# Boron up, phosphorus held: setting the feeds for a borophosphosilicate glass

## Problem

A model thermal CVD reactor grows borophosphosilicate glass from three liquids, each vaporised completely into the gas stream:

- tetraethyl orthosilicate (TEOS), Si(OC$_2$H$_5$)$_4$
- trimethyl phosphite (TMPi), P(OCH$_3$)$_3$
- trimethyl borate (TMB), B(OCH$_3$)$_3$

The feeds and assays below are set for this exercise. In run A the liquid feeds are

- TEOS: 10 mg/s
- TMPi: 1.2 mg/s
- TMB: 1.6 mg/s

and the film assays at 4.0 wt% P and 3.0 wt% B. Here wt% means the mass of the element, not of its oxide, per mass of glass.

I want 4.5 wt% B with phosphorus still at 4.0 wt%. TEOS feed, temperature, pressure, oxidant and carrier flows stay as they are.

1. How efficiently are P and B incorporated relative to Si in run A?
2. In run B, I raise the TMB feed in proportion to the boron I want and leave TMPi alone. What does the film contain?
3. Which TMPi and TMB feeds meet the target (run C)?
4. In run C the TMB feed then falls 2 % short. Where do the two dopants go?
5. What is the run C glass in wt% and mol% of its oxides?

Atomic masses in u: H 1.008, B 10.81, C 12.011, O 15.999, Si 28.085, P 30.974.

## Premises

I take the film to be fully oxidised SiO$_2$–P$_2$O$_5$–B$_2$O$_3$ glass, with no hydrogen, carbon or water left in it. The three liquids are the sole sources of Si, P and B. Each run is steady, so the composition does not vary through the film's depth.

I also assume that the relative incorporation efficiencies found in run A hold in the other runs. That premise carries the prediction from one feed setting to the next.

Printed values are rounded; each following step uses the unrounded ones.

## From atomic ratios to weight fractions

I count everything per silicon atom. Let the film's atomic ratios be

$$r_P=\frac{N_P}{N_{Si}},\qquad r_B=\frac{N_B}{N_{Si}} .$$

The oxidation states in the glass are +4 for Si, +5 for P, +3 for B and −2 for O. Neutrality fixes the number of oxygen atoms per silicon:

$$n_O=\frac{4+5r_P+3r_B}{2}=2+\tfrac52 r_P+\tfrac32 r_B .$$

The oxygen in the precursors does not enter this count. TMPi brings three oxygen atoms per phosphorus, but the oxidised film holds 5/2 per phosphorus.

With atomic masses $A_i$, the glass mass per silicon atom is

$$D=A_{Si}+A_Pr_P+A_Br_B+A_On_O=G_{Si}+G_Pr_P+G_Br_B ,$$

where I have collected each cation with its own oxygen:

- $G_{Si}=A_{Si}+2A_O=$ 60.08 u, for SiO$_2$
- $G_P=A_P+\tfrac52A_O=$ 70.97 u, for PO$_{5/2}$
- $G_B=A_B+\tfrac32A_O=$ 34.81 u, for BO$_{3/2}$

The last two are half the formula masses of P$_2$O$_5$ and B$_2$O$_3$, because $r_P$ and $r_B$ count atoms and each of those oxide units holds two. The dopant weight fractions follow:

$$\boxed{\,w_P=\frac{A_Pr_P}{G_{Si}+G_Pr_P+G_Br_B},\qquad w_B=\frac{A_Br_B}{G_{Si}+G_Pr_P+G_Br_B}\,}$$

Both dopants stand in both denominators. Adding boron therefore lowers the phosphorus percentage even when $r_P$ does not move.

## From feeds to atomic ratios

Let $F_i$ be the rate at which atoms of element $i$ enter the reactor, and $\eta_i$ the fraction of them that ends in the assayed film. In steady growth

$$r_P=\frac{\eta_PF_P}{\eta_{Si}F_{Si}}=e_Px_P,\qquad x_P=\frac{F_P}{F_{Si}},\qquad e_P=\frac{\eta_P}{\eta_{Si}},$$

and likewise $r_B=e_Bx_B$. The composition depends on the ratios $e_P$ and $e_B$, so an assay of the composition gives these ratios and not the three separate fractions.

Each precursor molecule carries one atom of its film element. A liquid feed $\dot m$ of molecular mass $M$ thus supplies $F=\dot m/M$ atoms per unit time. The molecular masses are

- TEOS: $A_{Si}+8A_C+20A_H+4A_O=$ 208.33 u
- TMPi: $A_P+3A_C+9A_H+3A_O=$ 124.08 u
- TMB: $A_B+3A_C+9A_H+3A_O=$ 103.91 u

With $\dot m$ and $M$ in the same mass unit, $F$ comes out in s$^{-1}$.

## Turning the formula round

For parts 1 and 3 I know the weight fractions and need the atomic ratios. The mass fraction of SiO$_2$ in the glass is $s=G_{Si}/D$. The three oxide mass fractions add to one, and each dopant oxide weighs $G_i/A_i$ times its dopant, so

$$s=1-\frac{G_P}{A_P}w_P-\frac{G_B}{A_B}w_B .$$

From $w_P=A_Pr_P/D$ and $D=G_{Si}/s$ I get

$$r_P=\frac{G_{Si}}{A_P}\frac{w_P}{s},\qquad r_B=\frac{G_{Si}}{A_B}\frac{w_B}{s}.$$

A silicon-containing glass needs $s>0$. This bounds the pairs $(w_P,w_B)$ that can be asked for.

## 1. Relative incorporation efficiencies

The atom feeds in run A are

- $F_{Si}=$ 2.89 × 10¹⁹ s$^{-1}$
- $F_P=$ 5.82 × 10¹⁸ s$^{-1}$
- $F_B=$ 9.27 × 10¹⁸ s$^{-1}$

which gives the feed ratios $x_P=$ 0.201 and $x_B=$ 0.321.

On the film side, the assay leaves a silica mass fraction $s_A=$ 0.812. The atomic ratios are then

$$r_P=\frac{60.08\ \mathrm{u}}{30.974\ \mathrm{u}}\times\frac{0.0400}{0.812}=0.0956,$$

$$r_B=\frac{60.08\ \mathrm{u}}{10.81\ \mathrm{u}}\times\frac{0.0300}{0.812}=0.205.$$

Dividing film ratio by feed ratio,

$$e_P=\frac{0.0956}{0.201}=0.474,\qquad e_B=\frac{0.205}{0.321}=0.640.$$

Both are below one: in this model run, a phosphorus or boron atom fed to the reactor is less likely to end in the assayed film than a silicon atom. Boron does better than phosphorus.

## 2. Raising TMB in proportion

The wanted boron is 1.50 times the present boron. My first guess multiplies the TMB feed by the same factor, to 2.40 mg/s.

The phosphorus ratio stays at $r_P=$ 0.0956, since neither TMPi nor TEOS has moved. The boron ratio scales with its feed and becomes $r_B=$ 0.308. The glass mass per silicon atom is now

$$D_B=G_{Si}+G_Pr_P+G_Br_B=77.59\ \mathrm{u},$$

up from 74.02 u in run A. The weight fractions are

$$w_P=\frac{(30.974\ \mathrm{u})(0.0956)}{77.59\ \mathrm{u}},\qquad w_B=\frac{(10.81\ \mathrm{u})(0.308)}{77.59\ \mathrm{u}},$$

or **3.82 wt% P and 4.29 wt% B**.

The guess misses twice. Boron falls short of 4.5 wt%, and phosphorus has dropped below 4.0 wt% although its feed was never touched.

I can check this without the efficiencies. Let $h_B=G_Br_B/D$ be the mass fraction of boron oxide in the starting glass. Multiplying the TMB feed by $k$ multiplies $D$ by $1+(k-1)h_B$, so

$$w_B\to\frac{k\,w_B}{1+(k-1)h_B},\qquad w_P\to\frac{w_P}{1+(k-1)h_B}.$$

Run A has $h_B=$ 0.0966, directly from its boron assay as $w_BG_B/A_B$. With $k=$ 1.50 the common denominator is 1.048, and the two weight fractions agree with those above. The added boron oxide is itself part of the glass that the percentages refer to. That is the whole cause of the miss.

The TMB feed is varied in the plot, with TMPi held at 1.2 mg/s, TEOS at 10 mg/s and the efficiencies at their run A values. Above the run A feed the boron content falls increasingly short of the proportional guess, while the phosphorus content declines steadily although its own feed is fixed.

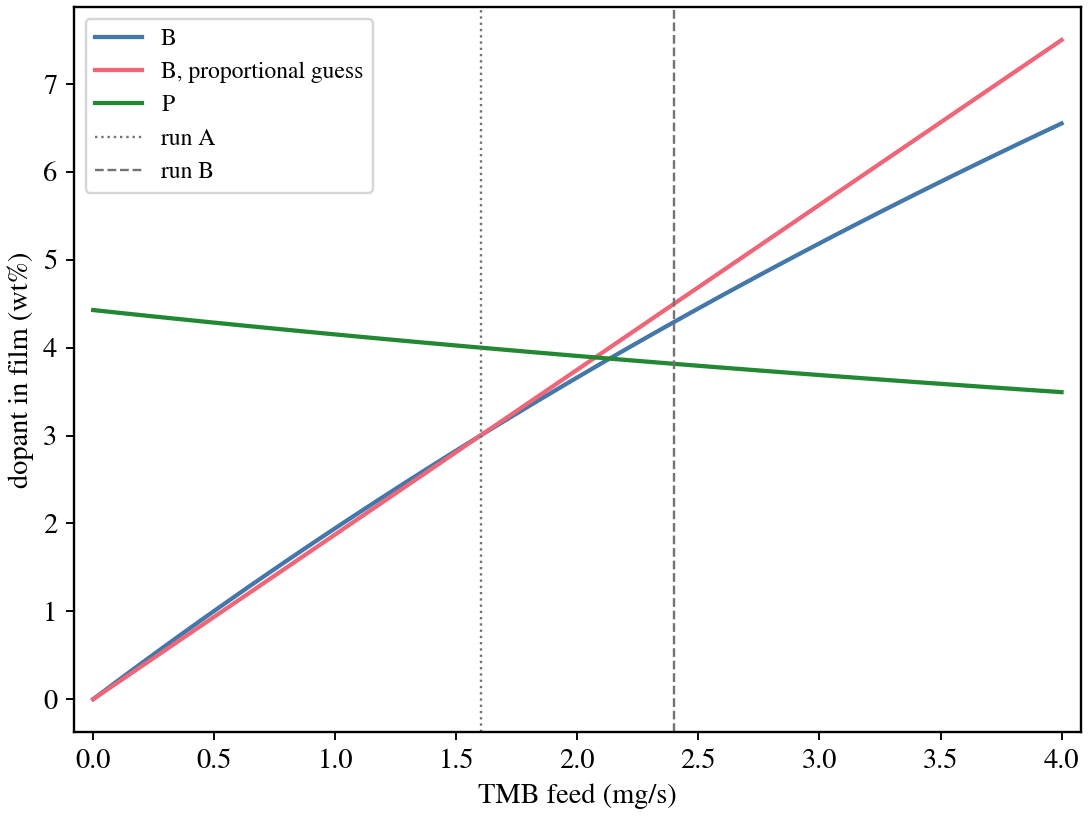

## 3. Feeds that meet the target

Now I start from the target composition, 4.0 wt% P and 4.5 wt% B. Its silica mass fraction is $s_C=$ 0.763, which is positive as required. The inverse formulas give

$$r_P=0.102,\qquad r_B=0.328.$$

The feed ratios must be $x_P=r_P/e_P=$ 0.214 and $x_B=r_B/e_B=$ 0.512. Multiplying each by the silicon feed $F_{Si}$ and by the molecular mass of the precursor turns them into liquid feeds:

$$\dot m_{TMPi}=x_PF_{Si}M_{TMPi}=1.28\ \mathrm{mg/s},$$

$$\dot m_{TMB}=x_BF_{Si}M_{TMB}=2.55\ \mathrm{mg/s}.$$

**So TMPi goes to 1.28 mg/s and TMB to 2.55 mg/s, with TEOS left at 10 mg/s.**

There is a shorter route. At fixed TEOS feed and fixed efficiencies, each dopant feed is proportional to its $r$, and $r$ is proportional to $w/s$. Hence

$$\frac{\dot m_{TMB,C}}{\dot m_{TMB,A}}=\frac{w_{B,C}}{w_{B,A}}\,\frac{s_A}{s_C},\qquad \frac{\dot m_{TMPi,C}}{\dot m_{TMPi,A}}=\frac{w_{P,C}}{w_{P,A}}\,\frac{s_A}{s_C}.$$

The efficiencies and the molecular masses of the precursors have cancelled. What my first guess lacked is the factor $s_A/s_C=$ 1.063. It applies to both dopants, so the phosphite feed has to rise even though the phosphorus target has not changed.

Here are the three runs side by side. The TEOS feed is the same in all of them.

| Quantity | Run A | Run B | Run C |
|---|---|---|---|
| TMPi feed (mg/s) | 1.2 | 1.2 | 1.28 |
| TMB feed (mg/s) | 1.6 | 2.40 | 2.55 |
| P/Si in film | 0.0956 | 0.0956 | 0.102 |
| B/Si in film | 0.205 | 0.308 | 0.328 |
| P (wt%) | 4.0 | 3.82 | 4 |
| B (wt%) | 3.0 | 4.29 | 4.50 |

The run C weight percentages in the table come from putting the new feeds back through the forward formula, so they close the loop.

## 4. A shortfall in the TMB feed

Let the TMB feed in run C fall by a fraction $\delta=$ 2 %. This is the scaling of part 2 with $k=1-\delta$:

$$w_B'=w_B\,\frac{1-\delta}{1-h_B\delta},\qquad w_P'=\frac{w_P}{1-h_B\delta}.$$

The run C glass has $h_B=$ 0.145. The film moves to **4.423 wt% B and 4.012 wt% P**. Boron falls and phosphorus rises slightly in response to an error in the boron line.

To first order in $\delta$, the relative changes are

$$\frac{\Delta w_B}{w_B}=-(1-h_B)\,\delta,\qquad \frac{\Delta w_P}{w_P}=+h_B\,\delta .$$

These are the logarithmic derivatives of the boxed formula:

$$\frac{\partial\ln w_B}{\partial\ln r_B}=1-h_B,\qquad \frac{\partial\ln w_P}{\partial\ln r_B}=-h_B .$$

They give −1.71 % for boron and +0.290 % for phosphorus, relative to their run C values. A phosphorus reading that drifts is therefore not by itself evidence of a phosphorus feed error. In this model the two cases separate through the ratio

$$\frac{w_P}{w_B}=\frac{A_Pr_P}{A_Br_B}=\frac{A_Pe_PF_P}{A_Be_BF_B},$$

from which $D$ and the silicon feed have dropped out, taken together with one of the weight fractions. The ratio shows how the dopant feeds moved against each other; the weight fraction then fixes their level against silicon.

## 5. The same glass in terms of its oxides

The mass fractions of the dopant oxides are $w_PG_P/A_P$ and $w_BG_B/A_B$. Writing the phosphorus oxide as PO$_{5/2}$ or as P$_2$O$_5$ makes no difference to its mass.

It does make a difference to the mole count. Per mole of SiO$_2$ there are $r_P/2$ moles of P$_2$O$_5$ and $r_B/2$ moles of B$_2$O$_3$, so the P$_2$O$_5$ mole fraction is

$$y_{P_2O_5}=\frac{r_P/2}{1+r_P/2+r_B/2},$$

with $r_B/2$ in the numerator for B$_2$O$_3$ and 1 for SiO$_2$. For run C:

| Oxide | wt% | mol% |
|---|---|---|
| SiO$_2$ | 76.3 | 82.3 |
| P$_2$O$_5$ | 9.17 | 4.18 |
| B$_2$O$_3$ | 14.5 | 13.5 |

The same film is thus 4.0 wt% P, 9.17 wt% P$_2$O$_5$ or 4.18 mol% P$_2$O$_5$. A target needs its convention written beside the number.

As a last balance I add up the elements of run C by mass: 35.7 % Si, 55.8 % O, 4 % P and 4.50 % B. With the oxygen taken from the neutrality count, the unrounded fractions sum to one.